\textbf{Student.} A charge-density wave has a gap at the Fermi level. How can its filled band carry a current, let alone hold a fraction of a particle?

\textbf{Lecturer.} Take a model chain of independent spinless fermions at zero temperature in the potential $2m\cos(2k_Fx-\theta)$, with a prescribed phase $\theta(x,t)$ and a constant energy $m>0$. Write the wave function as $\psi_Re^{ik_Fx}+\psi_Le^{-ik_Fx}$, linearise the dispersion with velocity $v>0$, and drop the rapidly oscillating terms. With Pauli matrices acting on $\psi=(\psi_R,\psi_L)^T$, this defines the model
\begin{equation}
H=-i\hbar v\,\sigma_z\partial_x+m(\sigma_x\cos\theta+\sigma_y\sin\theta).
\label{eq:H}
\end{equation}
The particle density is $\psi^\dagger\psi$, and the particle current towards $+x$ is $v\psi^\dagger\sigma_z\psi$. Call the filled lower band the sea, and measure its density $\delta n$ and current $j$ from their values at constant $\theta$. The Goldstone--Wilczek result, to first order in derivatives of $\theta$, is
\begin{equation}
\delta n=-\frac{1}{2\pi}\,\partial_x\theta,\qquad j=\frac{1}{2\pi}\,\partial_t\theta .
\label{eq:GW}
\end{equation}
Replacing $\theta$ by $-\theta$ in the Hamiltonian reverses both signs.

\textbf{Student.} Show me a case that needs no expansion.

\textbf{Lecturer.} Choose $\theta=qx+\Omega t$ and put $\psi=e^{ikx}e^{-i\theta\sigma_z/2}\chi(t)$. The Schr\"odinger equation becomes $i\hbar\dot\chi=h\chi$, a two-level problem for each $k$:
\begin{equation}
h=-\frac{\hbar vq}{2}+\epsilon\,\sigma_z+m\,\sigma_x,\qquad \epsilon=\hbar vk-\frac{\hbar\Omega}{2}.
\label{eq:block}
\end{equation}
The eigenvalues are $-\hbar vq/2\pm\sqrt{\epsilon^2+m^2}$. The lower eigenvector has right-moving weight
\begin{equation}
f(\epsilon)=\frac12\left(1-\frac{\epsilon}{\sqrt{\epsilon^2+m^2}}\right)
\end{equation}
and left-moving weight $1-f(\epsilon)$.

\textbf{Student.} But $H$ depends on time. What entitles you to fill the lower eigenvector?

\textbf{Lecturer.} The preparation. For $\Omega=0$ and $\hbar v|q|<2m$, the lower branch consists of all the negative levels, so filling it gives the ground state at zero chemical potential. Now raise the rotation rate. Equation~\eqref{eq:block} holds with the instantaneous rate in place of $\Omega$, and its eigenvalues stay at least $2m$ apart. By the adiabatic theorem, an infinitely slow ramp leaves each block in its lower eigenvector. We take that state; the final $\Omega$ is unrestricted.

\textbf{Student.} Then each $k$ holds one particle whatever $q$ is, and $\delta n=0$.

\textbf{Lecturer.} The label $k$ names different plane waves for different $q$: the right mover has wave number $p=k-q/2$, the left mover $p=k+q/2$. Our convention is to compare states in a fixed window of $p$, because the waves $e^{i(\pm k_F+p)x}$ do not depend on $\theta$.

Count in a small window. On a ring of length $\ell$, keep $p=0,\pm\kappa$ with $\kappa=2\pi/\ell$, which makes six basis functions. With $u=\hbar v\kappa$, the states $(R,p)$ and $(L,p)$ have diagonal energies $up/\kappa$ and $-up/\kappa$. A static phase $\theta=w\kappa x$, with integer winding number $w$, couples $(L,p)$ to $(R,p-w\kappa)$ with strength $m$.

For $w=0$ there are three pairs. For $w=1$ there are two, $(R,-\kappa)$ with $(L,0)$ and $(R,0)$ with $(L,\kappa)$, each with diagonal energies $0$ and $-u$. The states $(R,\kappa)$ and $(L,-\kappa)$ have no partner and sit at $+u$. For $w=-1$ all these diagonal energies change sign. Write $r=\sqrt{u^2/4+m^2}$. For the assumed model parameters $m=50$~meV, $v=200$~km/s and $\ell=20$~nm, we have $u=41.4$~meV and the following spectra.

\begin{center}
\begin{tabular}{rllc}
$w$ & levels & values (meV) & negative levels\\
\hline
$-1$ & $-u,\ u/2\pm r$, each twice & $-41.4,\ -33.4,\ 74.8$ & 4\\
$0$ & $\pm m$ once, $\pm\sqrt{u^2+m^2}$ twice & $\pm50.0,\ \pm64.9$ & 3\\
$1$ & $u,\ -u/2\pm r$, each twice & $41.4,\ 33.4,\ -74.8$ & 2
\end{tabular}
\end{center}

Since $r>u/2$, the count is $3-w$ for any positive $u$ and $m$. The change $-w$ is the integral of $\delta n$ in Eq.~\eqref{eq:GW} around the ring.

\textbf{Student.} That counts levels. I still see no current.

\textbf{Lecturer.} Let the ring become infinite, so that sums become $\int dp/2\pi$, and keep the window $|\hbar vp|<\Lambda$. The occupations of the plane waves in the solution of Eq.~\eqref{eq:block} are
\begin{equation}
g_R=f(\hbar vp+a_+),\qquad g_L=1-f(\hbar vp+a_-),\qquad a_\pm=\frac{\hbar}{2}(\pm vq-\Omega).
\end{equation}
Each is its reference occupation, shifted. An antiderivative of $f$ is $(\epsilon-\sqrt{\epsilon^2+m^2})/2$, so
\begin{equation}
\begin{aligned}
S(a)&=\int_{-\Lambda}^{\Lambda}[f(\epsilon+a)-f(\epsilon)]\,d\epsilon\\
&=-\frac12\left[\sqrt{(\Lambda+a)^2+m^2}-\sqrt{(\Lambda-a)^2+m^2}\right],
\end{aligned}
\end{equation}
which tends to $-a$ as $\Lambda\to\infty$. Adding the two species gives the density, and subtracting them gives the current:
\begin{equation}
\delta n=\frac{S(a_+)-S(a_-)}{2\pi\hbar v}\to-\frac{q}{2\pi},\qquad
j=\frac{S(a_+)+S(a_-)}{2\pi\hbar}\to\frac{\Omega}{2\pi}.
\label{eq:result}
\end{equation}
This is Eq.~\eqref{eq:GW}, obtained without expanding in $q$ or $\Omega$.

\textbf{Student.} Both $m$ and $v$ have dropped out. Doesn't it matter how fast I turn the phase compared with the gap?

\textbf{Lecturer.} It affects which states carry the current. For $q=0$ and $\Omega>0$, the states in the window transport, in one period $2\pi/\Omega$,
\begin{equation}
N=\frac{\sqrt{(\Lambda+\hbar\Omega/2)^2+m^2}-\sqrt{(\Lambda-\hbar\Omega/2)^2+m^2}}{\hbar\Omega}
\end{equation}
particles. Every column below ends at one particle per turn.

\begin{center}
\begin{tabular}{cccc}
$\Lambda/m$ & $\Omega\to0$ & $\hbar\Omega=m$ & $\hbar\Omega=4m$\\
\hline
1 & 0.7071 & 0.6847 & 0.4370\\
3 & 0.9487 & 0.9475 & 0.9212\\
10 & 0.9950 & 0.9950 & 0.9948\\
$\infty$ & 1 & 1 & 1
\end{tabular}
\end{center}

\textbf{Student.} Where is the Berry phase in this?

\textbf{Lecturer.} In the term linear in $\Omega$. Define $E=\sqrt{(\hbar vk)^2+m^2}$ and the unit vector $\mathbf d=(m\cos\theta,m\sin\theta,\hbar vk)/E$. The velocity in the occupied state is
\begin{equation}
\begin{aligned}
v(2f-1)&=-\frac{\hbar v^2k}{E}+\Omega B+O(\Omega^2),\\
B&=\frac{\hbar vm^2}{2E^3}=\frac12\,\mathbf d\cdot(\partial_\theta\mathbf d\times\partial_k\mathbf d).
\end{aligned}
\end{equation}
With this orientation, $B$ is the Berry curvature of the lower band. Its integral over $k$ within the window is $\Lambda/\sqrt{\Lambda^2+m^2}$, the column for $\Omega\to0$. Over all $k$ and one turn, $\mathbf d$ covers the unit sphere once, so $\int B\,dk\,d\theta/2\pi=1$. That is Thouless's adiabatic expression for the pumped number.

Compare the Berry-curvature integral over the window with the exact $N$ at three finite rotation rates, plotted against $\Lambda/m$ for $q=0$. At slow rotation, states with $|\hbar vp|$ up to a few $m$ carry nearly all the current; for $\hbar\Omega\gg m$ it spreads almost evenly over $|\hbar vp|<\hbar\Omega/2$, so $N$ rises almost linearly until the window contains that range. Every curve tends to one particle per turn.

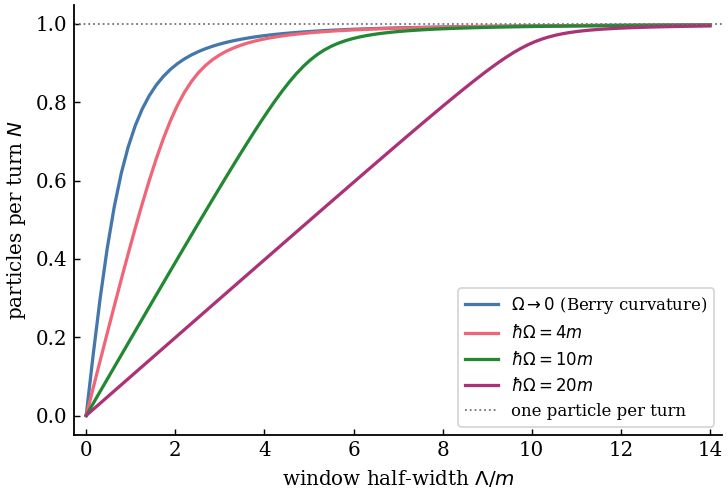

\textbf{Student.} A linear phase is special. Why should a kink obey the same law?

\textbf{Lecturer.} Here we add premises. The sea stays filled, $\theta$ varies over lengths long compared with $\xi=\hbar v/m$ and times long compared with $\hbar/m$, and the response has a local expansion in derivatives. At first order,
\begin{equation}
\delta n=c_1\partial_x\theta+c_2\partial_t\theta,\qquad j=c_3\partial_x\theta+c_4\partial_t\theta .
\end{equation}
Adding a constant to $\theta$ in Eq.~\eqref{eq:H} is a rotation generated by $\sigma_z$, which leaves density and current unchanged. The coefficients are therefore independent of $\theta$, and Eq.~\eqref{eq:result} fixes all four: $c_4=-c_1=1/2\pi$ and $c_2=c_3=0$. This gives Eq.~\eqref{eq:GW}, which satisfies $\partial_t\delta n+\partial_xj=0$. A static kink whose phase changes by $\Delta\theta$ from left to right then binds
\begin{equation}
\delta N=\int\delta n\,dx=-\frac{\Delta\theta}{2\pi}.
\end{equation}

\textbf{Student.} Particles don't come in fractions.

\textbf{Lecturer.} This is the expectation value of the excess number in a region. Around a ring the phase changes add to $2\pi w$, so the fractions add to the integer $-w$, as in the six-state count.

Now give the model chain two independent spin copies and particle charge $-e$. Uniform rotation at $\Omega/2\pi=100$~GHz has $\hbar\Omega/m=0.00827$ and carries the electric current $-e\Omega/\pi=-32.0$~nA. For a kink, take $\theta=(\Delta\theta/2)[1+\tanh(x/b)]$ with $\Delta\theta=2\pi/3$ and an assumed width $b=50$~nm. Here $\xi=2.63$~nm, so $\xi/b=0.0527$ and the largest value of $\xi\,\partial_x\theta$ is $0.0551$. The kink binds $-1/3$ of a particle per spin, a total charge $+2e/3$.

\textbf{Student.} In a phase slip $w$ changes by one. Doesn't that violate your conservation law?

\textbf{Lecturer.} A continuous field $me^{-i\theta}$ without zeros keeps its winding number. During a slip the amplitude must therefore vanish somewhere, and the premise of constant $m>0$ is lost. Equation~\eqref{eq:GW} applies to the filled seas before and after: going from $w$ to $w-1$ adds one level per spin to the sea. Since $H$ conserves particle number, filling the enlarged sea takes one particle per spin from a reservoir, a charge of $-2e$ for each slip.